# The intrinsic coercive field of a uniaxial nitride ferroelectric

## The model

**Lecturer:** Take an insulating nitride film of thickness $L$, free of space charge, with a single polar axis normal to its faces. Let $P$ be the polarisation along that axis, counted from a nonpolar reference state, and let $E$ be the field inside the film, positive along positive $P$. We use SI units and hold the temperature fixed. The model is the energy density

$$f(P)=f_0(P)-EP,\qquad f_0(P)=-\frac a2P^2+\frac b4P^4, \tag{1}$$

with $a>0$ and $b>0$, both taken for a film free of stress.

**Student:** A polarised film carries bound charge on both faces. Why is there no depolarising field in (1)?

**Lecturer:** The film lies between ideal electrodes held at a voltage $V$, and they take up whatever charge keeps that voltage. We require $P$ to be uniform at every moment, so there is no bound charge in the interior and the field is uniform too. Its value is $E=V/L$ whatever $P$ is, which also fixes the sign of $V$. The vacuum term $-\varepsilon_0E^2/2$ is then independent of $P$ and can be left out of $f$.

**Student:** An energy does not yet tell me how $P$ moves. What makes it switch?

**Lecturer:** The last premise is relaxation without inertia and without thermal noise,

$$\gamma\frac{dP}{dt}=-\frac{\partial f}{\partial P},\qquad \gamma>0. \tag{2}$$

At fixed field this gives $df/dt=-(\partial f/\partial P)^2/\gamma\le0$, so the film cannot climb in energy. We define the intrinsic coercive field $E_c$ as the threshold above which (2) carries a negatively polarised film to positive polarisation.

## Problem 1. The wells and the barrier

*At zero field, find the spontaneous polarisation $P_s$ and the barrier density $U$ between the two stable states. Express $a$ and $b$ through them.*

### Solution

**Student:** The stationary points obey $-aP+bP^3=0$, so $P=0$ or $P^2=a/b$. The curvature $-a+3bP^2$ equals $-a$ at the origin and $2a$ at the other two points. The origin is therefore a maximum, and the minima lie at $\pm P_s$, where $f_0=-a^2/(2b)+a^2/(4b)=-a^2/(4b)$. Hence

$$P_s=\sqrt{\frac ab},\qquad U=\frac{a^2}{4b}=\frac{aP_s^2}{4}. \tag{3}$$

But I have computed the depth of a well. Why must the film go over the top rather than around it?

**Lecturer:** Our film has one coordinate, and (2) changes it continuously. Every path from $-P_s$ to $+P_s$ passes through $P=0$, so the depth is also the barrier. It is an energy per volume, because the whole film moves together. Inverting (3) gives

$$a=\frac{4U}{P_s^2},\qquad b=\frac{4U}{P_s^4}, \tag{4}$$

so the pair $(P_s,U)$ specifies the model as completely as the pair $(a,b)$.

## Problem 2. The field that removes a well

*Start at $-P_s$ and raise the field from zero. Find the field at which the negative minimum ceases to exist.*

### Solution

**Student:** For any positive field, $f(+P_s)$ lies below $f(-P_s)$ by $2EP_s$. Why does the film not switch at once?

**Lecturer:** Equation (2) responds to the local slope, and a film in a local minimum stays there even when a deeper one exists. We have to follow the negative minimum itself. Setting $\partial f/\partial P=0$ gives the equation of state

$$E=f_0'(P)=-aP+bP^3. \tag{5}$$

Its slope $dE/dP=-a+3bP^2$ is also the curvature of $f$. A stationary state is thus a minimum for $|P|>P_s/\sqrt3$ and a maximum for $|P|<P_s/\sqrt3$.

**Student:** Then the right side of (5) rises from zero at $-P_s$, peaks at $-P_s/\sqrt3$ and returns to zero at the origin. With $bP_s^2=a$, the peak value is

$$\frac{aP_s}{\sqrt3}-\frac{aP_s}{3\sqrt3}=\frac{2aP_s}{3\sqrt3}.$$

For a larger field, (5) has no solution with $P\le0$.

**Lecturer:** That peak is our candidate for the coercive field, and Problem 4 will show that it is the threshold of (2). Since (3) gives $aP_s=4U/P_s$, it has two equivalent forms:

$$\boxed{E_c=\frac{2aP_s}{3\sqrt3}=\frac{8U}{3\sqrt3\,P_s}} \tag{6}$$

**Student:** A field $U/P_s$ already lifts the energy at $-P_s$ to the level of the energy at $P=0$. Why should I need the extra factor $8/(3\sqrt3)$, which is 1.54?

**Lecturer:** Between $-P_s$ and the origin, $f_0$ rises by $U$ over a distance $P_s$, so your $U/P_s$ is its mean slope. The term $-EP$ subtracts the same slope $E$ everywhere, and the path is downhill throughout when $E$ exceeds the steepest slope of $f_0$. The slope vanishes at both ends of the interval, so its maximum lies above its mean. The factor in (6) is the ratio of the two for the quartic well.

## Problem 3. The barrier that remains

*For $0\le E\le E_c$, find the barrier density $\Delta f$ seen from the negative minimum. Evaluate it at $E=U/P_s$ and find how it vanishes at $E_c$.*

### Solution

**Lecturer:** Introduce the reduced variables $p=P/P_s$ and $e=E/(aP_s)$. Because $aP_s^2=4U$, equation (1) becomes

$$f=4U\,g(p),\qquad g(p)=-\frac{p^2}{2}+\frac{p^4}{4}-ep, \tag{7}$$

and $E_c$ corresponds to $e_c=2/(3\sqrt3)$. The stationary points solve $p^3-p=e$.

**Student:** Both the minimum and the maximum move with the field, so I need two roots of a cubic. Can their energy difference have a closed form?

**Lecturer:** Substitute $p=(2/\sqrt3)\cos\varphi$. The identity $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$ turns the cubic into $e_c\cos3\varphi=e$. Define an angle by

$$\cos3\theta=\frac{E}{E_c},\qquad 0\le\theta\le\frac\pi6.$$

The negative minimum, the maximum and the positive minimum are then, in that order,

$$p_-=\frac{2}{\sqrt3}\cos\left(\theta+\frac{2\pi}{3}\right),\quad p_m=\frac{2}{\sqrt3}\cos\left(\theta-\frac{2\pi}{3}\right),\quad p_+=\frac{2}{\sqrt3}\cos\theta.$$

Their sum is zero, because the cubic has no quadratic term. The distance from the negative minimum to the maximum is $w=p_m-p_-=2\sin\theta$.

**Student:** I can write $g'(p)=(p-p_-)(p-p_m)(p-p_+)$ and integrate from $p_-$ to $p_m$. With $u=p-p_-$,

$$g(p_m)-g(p_-)=\int_0^w u(w-u)(p_+-p_--u)\,du=\frac{w^3}{6}\left(p_+-\frac{p_-+p_m}{2}\right).$$

The vanishing sum of the roots makes the last bracket $3p_+/2$, so the difference is $w^3p_+/4$. Multiplying by $4U$, I get

$$\Delta f=\frac{16}{\sqrt3}\,U\sin^3\theta\cos\theta. \tag{8}$$

At zero field $\theta=\pi/6$, and (8) returns $U$.

**Lecturer:** The derivative of $\sin^3\theta\cos\theta$ is $\sin^2\theta\,(3\cos^2\theta-\sin^2\theta)$, which is positive for $0<\theta\le\pi/6$. Raising the field lowers $\theta$, so the barrier falls steadily and reaches zero at $E_c$. Your field $U/P_s$ has $\cos3\theta=3\sqrt3/8$, and there a fraction 0.203 of the zero-field barrier is still standing.

For the approach to the threshold, put $\delta=1-E/E_c$. Then $\delta=1-\cos3\theta$ tends to $9\theta^2/2$, so $\theta$ tends to $\sqrt{2\delta}/3$. To leading order as $\delta\to0$,

$$\Delta f\simeq\frac{32}{27}\sqrt{\frac23}\;U\,\delta^{3/2}. \tag{9}$$

## Problem 4. The jump and the loop

*Show from (2) that the film switches above $E_c$ and does not switch below it. For a slowly cycled field whose amplitude exceeds $E_c$, find where the polarisation lands and the work dissipated per unit volume in one cycle.*

### Solution

**Student:** At $E_c$ both the slope and the curvature vanish at $-P_s/\sqrt3$, so nothing pushes the film there. How do I know that it leaves?

**Lecturer:** In the reduced time $\tau=at/\gamma$, equation (2) reads $dp/d\tau=e+p-p^3$. At $e=e_c$ the cubic has a double root at $-1/\sqrt3$ and a simple root at $2/\sqrt3$, so for any field

$$\frac{dp}{d\tau}=(e-e_c)+\left(p+\frac{1}{\sqrt3}\right)^2\left(\frac{2}{\sqrt3}-p\right). \tag{10}$$

For $0\le e\le e_c$, a film starting at $p=-1$ cannot pass the stationary point $p_-$, so at $E_c$ itself it does stall. For $e>e_c$, the second term is nonnegative as long as $p\le2/\sqrt3$, and the speed is at least $e-e_c$. The film therefore gets from $-1$ to $2/\sqrt3$ within a reduced time $(1+2/\sqrt3)/(e-e_c)$. This proves that (6) is the threshold, and that the threshold is independent of $\gamma$.

**Student:** In a slow sweep the polarisation then jumps from $-P_s/\sqrt3$ to $2P_s/\sqrt3$. How can it land beyond the spontaneous polarisation?

**Lecturer:** $P_s$ is the position of the minimum at zero field, and the field has displaced that minimum outward. When the field returns to zero, the film follows $p_+$ back to $1$, so the remanent polarisation is $P_s$. Equation (1) is unchanged when $P$ and $E$ both change sign, so the reverse jump occurs at $-E_c$.

**Student:** The film has to lose a barrier $U$ twice in a cycle. Is the dissipated work then $2U$?

**Lecturer:** Multiply (2) by $dP$ to get $E\,dP=df_0+\gamma\,(dP/dt)\,dP$. The term $df_0$ integrates to zero around a cycle. Along the stable branches the last term vanishes in the limit of a slow sweep, while during a jump at fixed field it equals $-df$. The work is thus the sum of the two drops in $f$. At $e=e_c$, equation (7) gives

$$g\left(-\frac1{\sqrt3}\right)=-\frac16+\frac1{36}+\frac29=\frac1{12},\qquad g\left(\frac2{\sqrt3}\right)=-\frac23+\frac49-\frac49=-\frac23.$$

Each jump lowers $g$ by $3/4$ and so releases $3U$. The area of the loop is

$$W=\oint E\,dP=6U=\frac{9\sqrt3}{4}E_cP_s. \tag{11}$$

## Problem 5. Susceptibility and strain

*Couple one strain component $s$, counted from the nonpolar reference state, to the polarisation:*

$$f=-\frac a2P^2+\frac{b_0}{4}P^4+\frac C2s^2-qsP^2-EP. \tag{12}$$

*Here $C>0$ is a stiffness, $q$ is a coupling constant and $b_0>2q^2/C$. For a stress-free film whose strain follows $P$ instantly, find the susceptibility $\chi=\varepsilon_0^{-1}dP/dE$ and the piezoelectric coefficient $d=ds/dE$, both at zero field in the state $+P_s$. Then find the coercive field when the strain is held at its zero-field value.*

### Solution

**Student:** Equation (12) has a second coordinate, and Problem 1 relied on there being one. Does (6) survive?

**Lecturer:** Zero stress means $\partial f/\partial s=0$, which ties the strain to the polarisation by $s=qP^2/C$. The two strain terms then add up to $-q^2P^4/(2C)$, and (12) reduces to (1) with

$$b=b_0-\frac{2q^2}{C}>0.$$

Everything so far holds with this $b$. The slope of (5) at $P_s$ is $2a$, and the chain rule gives $ds/dE=(2qP_s/C)\,dP/dE$, so

$$\chi=\frac{1}{2\varepsilon_0a},\qquad d=\frac{qP_s}{aC}. \tag{13}$$

Eliminating $a$ from (6) gives a third form of the coercive field,

$$E_c=\frac{P_s}{3\sqrt3\,\varepsilon_0\chi}. \tag{14}$$

**Student:** Now I hold the strain at $s_0=qP_s^2/C$, the value it already has. The film starts in the same state with the same polarisation. Why would its coercive field change?

**Lecturer:** With $s$ fixed, the term $-qs_0P^2$ joins the quadratic term, and the quartic coefficient is $b_0$. Apart from a constant, the energy again has the form (1), with the quadratic coefficient

$$a_{\rm cl}=a+2qs_0=\left(b+\frac{2q^2}{C}\right)P_s^2=b_0P_s^2.$$

The minima lie at $P^2=a_{\rm cl}/b_0=P_s^2$, as you say. The barrier, however, is $b_0P_s^4/4$ instead of $bP_s^4/4$, because the strain can no longer relax as $P$ passes through zero. By (6), the coercive field grows by the same factor $b_0/b$. Inserting $q=aCd/P_s$ from (13), we obtain

$$\frac{E_c^{\rm cl}}{E_c}=\frac{b_0}{b}=1+2aCd^2=1+\frac{Cd^2}{\varepsilon_0\chi}. \tag{15}$$

Two films with the same $P_s$ can therefore have different coercive fields, and the $U$ in (6) has to be the barrier for the mechanical condition under which the film switches.

## Problem 6. Approaching the loss of the polar phase

*Treat the alloy $\mathrm{Sc}_x\mathrm{Al}_{1-x}\mathrm N$ as a uniform, stress-free medium described by (1). Assume that $b$ is independent of $x$ and that $a$ falls linearly to zero at a composition $x_c$. Relative to a reference composition $x_0<x_c$, this reads*

$$a(x)=r\,a(x_0),\qquad r=\frac{x_c-x}{x_c-x_0}.$$

*Find how $P_s$, $U$, $\chi$ and $E_c$ vary with $x$.*

### Solution

**Student:** The polarisation vanishes at $x_c$, and it stands in the denominator of the second form of (6). Does the coercive field diverge?

**Lecturer:** The barrier in the numerator vanishes faster. For $x<x_c$, equations (3), (13) and (6) give

$$P_s\propto r^{1/2},\qquad U\propto r^2,\qquad \chi\propto r^{-1},\qquad E_c\propto r^{3/2}. \tag{16}$$

For $x\ge x_c$ we have $a\le0$, and the right side of (5) increases monotonically with $P$. There is then one stationary state for each field, with $P=0$ at zero field, so the spontaneous polarisation and the hysteresis disappear together.

**Student:** Then I lower the coercive field by giving up the very polarisation I want to switch. Do I gain anything?

**Lecturer:** Put $a=bP_s^2$ into (6):

$$E_c=\frac{2b}{3\sqrt3}P_s^3. \tag{17}$$

At fixed $b$, halving the coercive field leaves a fraction $2^{-1/3}$ of the polarisation, which is 79.4 per cent. The same powers fix the sensitivity to composition:

$$\frac{d\ln E_c}{dx}=-\frac{3}{2(x_c-x)}=3\,\frac{d\ln P_s}{dx}. \tag{18}$$

A small change in $x$ thus changes $E_c$ by three times the fraction by which it changes $P_s$, and both fractions grow as $x_c$ is approached.

## Problem 7. A model of $\mathrm{Sc}_{0.4}\mathrm{Al}_{0.6}\mathrm N$

*Take a film with $x_0$ = 0.4 and $L$ = 20 nm, in a square capacitor of side 100 nm at $T$ = 300 K. Assume the following model parameters: $P_s$ = 0.8 C/m², a stress-free barrier of 50 meV per formula unit, a volume of 25 Å³ per formula unit, $x_c$ = 0.5, $C$ = 250 GPa and $d$ = 20 pm/V. All results below belong to this model.*

*(a) Find the coercive field and voltage, free of stress and with the strain held. (b) Compare the barrier of the stress-free capacitor with $k_BT$. (c) Find how thickness or composition must change for the stress-free film to switch at 5 V.*

### Solution

**Student:** For (a), I divide the barrier per formula unit by the volume per formula unit and get $U$ = 3.20 × 10⁸ J/m³. Equation (4) gives $a$ = 2.00 × 10⁹ V m/C and $b$ = 3.13 × 10⁹ V m⁵/C³. From (6), the coercive field is

$E_c=8U/(3\sqrt3\,P_s)$ = **6.17 MV/cm**,

and the coercive voltage $V_c=E_cL$ is 12.3 V. Equation (13) gives $\chi$ = 28.2, with which (14) returns the same field.

**Lecturer:** In a slow sweep, the magnitude of the negative polarisation shrinks to 0.462 C/m² before the jump, and the film lands at +0.924 C/m². By (11), a full cycle dissipates 1.92 × 10⁹ J/m³. With the strain held, the factor (15) is 1.40, which raises the coercive field to 8.64 MV/cm and the voltage to 17.3 V.

The plot below shows the loops that the stable branches of (5) give in a slow sweep at $x_0$ = 0.4, free of stress and with the strain held. Both cross zero field at ±0.8 C/m² and jump between the same values of $P$. Holding the strain only stretches the loop along the field axis, by the factor 1.40.

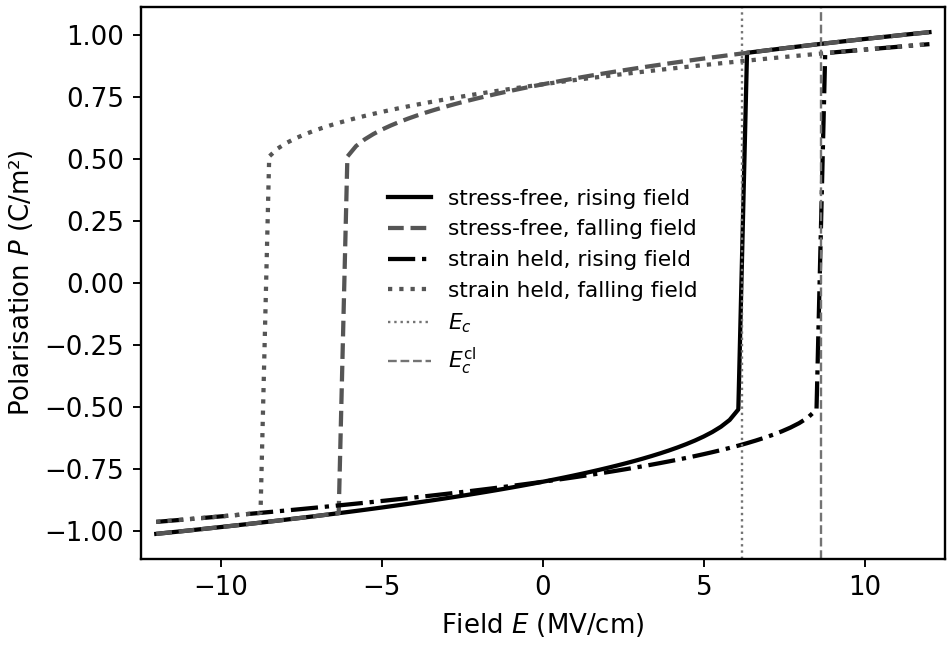

**Student:** For (b), the barrier per formula unit is just 1.9 times $k_BT$. How can that be consistent with leaving thermal noise out of (2)?

**Lecturer:** Under our premise of uniform polarisation, a formula unit cannot reverse by itself. The energy to compare with $k_BT$ is $\Omega\,\Delta f$, where $\Omega$ is the volume of the film in the capacitor. At zero field, $\Omega U/(k_BT)$ is 1.55 × 10⁷. Setting $\Omega\,\Delta f=k_BT$ in (9) gives

$$\delta_T=\left(\frac{27}{32}\sqrt{\frac32}\,\frac{k_BT}{\Omega U}\right)^{2/3},$$

which is 1.6 × 10⁻⁵. Since the barrier falls steadily with the field, the barrier to uniform reversal exceeds $k_BT$ until the field is within that fraction of $E_c$.

**Student:** For (c), 5 V across the film gives 2.50 MV/cm, which is below $E_c$. Could I make up for it with a longer pulse?

**Lecturer:** By (8), a fraction 0.452 of the zero-field barrier remains at that field, and (2) leaves the film in the negative minimum however long you wait. You have to bring $V_c$ below the applied voltage $V$. The thickness does not enter (6), so at the composition $x_0$ the film must be thinner than $V/E_c$ = 8.11 nm. At the original thickness, you can instead move toward $x_c$, and (16) gives these values:

| $x$ | $P_s$ (C/m²) | Barrier per formula unit (meV) | $\chi$ | $E_c$ (MV/cm) | $V_c$ (V) |
|---|---|---|---|---|---|
| 0.40 | 0.800 | 50.0 | 28.2 | 6.17 | 12.3 |
| 0.44 | 0.620 | 18 | 47.0 | 2.87 | 5.73 |
| 0.48 | 0.358 | 2 | 141 | 0.552 | 1.10 |

**Student:** The threshold equals the applied voltage when $r^{3/2}=V/V_c(x_0)$, that is, at

$$x_*=x_c-(x_c-x_0)\left(\frac{V}{V_c(x_0)}\right)^{2/3}.$$

This gives $x_*$ = 0.445, and the film switches for $x_*<x<x_c$. How much polarisation is left at $x_*$, and how tightly is the composition constrained?

**Lecturer:** By (17), the polarisation there is 0.592 C/m². The model film keeps 74.0 per cent of its polarisation while its coercive field drops to 40.5 per cent of the value at $x_0$. By (18), the magnitude of $d\ln E_c/dx$ rises from 15 at $x_0$ to 27.4 at $x_*$. To first order, holding the coercive field there within 5 per cent of its target requires holding the scandium fraction within 0.0018 of $x_*$.